Ion C has $S=2$ and two close-lying lowest levels, and its rhombic distortion $E$ is to be treated as unknown. It belongs to a family of model ions that share an axial splitting parameter $D=-120$ GHz and $g=2$ and differ only in $E$. The distortion opens a zero-field gap $\Delta$ between the two levels. We have C's two moments along the axis at a single field, 50 mT, and want to choose the next field so that it fixes $\Delta$ best.

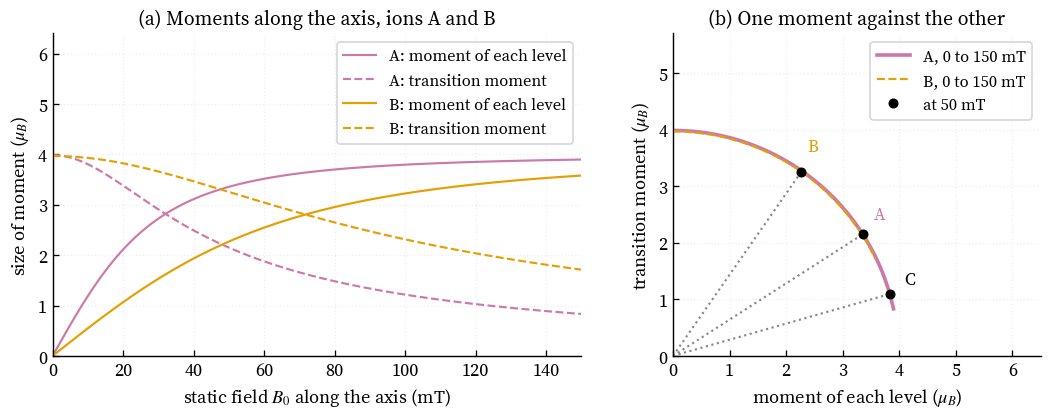

**What the shape gives**

In (b), A and B run along practically the same arc, and C sits on it too. The radius is half the effective $g$ factor, so $g_{\rm eff}\approx 8$ for all three, and it says almost nothing about $E$. The information is in how far an ion has travelled along the arc at a given field. The slope of its dotted line is the gap divided by the Zeeman splitting:

$$\frac{\text{transition moment}}{\text{moment of each level}}=\frac{\Delta}{g_{\rm eff}\,\mu_B B_0/h}.$$

Multiplying this slope by 50 mT therefore gives the field $B_\times$ at which the two moments are equal. Test this on A: the result should match the crossing of the two pink curves in (a). For C, which has no curves in (a), the same step gives $B_\times\approx 14$ mT.

With $\mu_B/h=0.0140$ GHz/mT,

$$\Delta\approx 8\times0.0140\times14\approx1.6\ \text{GHz}.$$

For a small rhombic distortion $\Delta\approx3E^2/|D|$, so

$$|E|\approx\sqrt{1.6\times120/3}\approx 8\ \text{GHz}.$$

**Where to measure next**

Go to zero field, the top of the arc. There the resonance frequency $\nu$ is the gap itself, so neither $g_{\rm eff}$ nor a calibrated moment is needed. The solid curves in (a) start from zero. Since the two levels have opposite moments, this means that a small stray field along the axis leaves $\nu$ unchanged to first order. The dashed curves are at their highest, so the microwave field also drives the transition most strongly.

**Steps**

1. Put the microwave field along the axis. Across it, it does not drive this transition.
2. Cancel the static field and sweep the frequency around 1.6 GHz.
3. Apply a few millitesla along the axis, in both directions. The lowest $\nu$ marks true zero field and equals $\Delta$.
4. Compare with the estimate. If $\Delta$ exceeds 1.6 GHz, the two moments cross above 14 mT; if it is smaller, below.
5. As a check, go to the corrected $B_\times$. The line should lie at $\sqrt2\,\Delta$.

**How to read the result**

The experiment yields $\Delta$. Turning it into $|E|$ requires a known $D$ and a purely rhombic distortion, since a tetragonal term can also open a gap. The sign of $E$ stays free: reversing it only exchanges the $x$ and $y$ axes. In a real crystal, a spread of distortions means a spread of $\Delta$, which at zero field passes in full into the linewidth.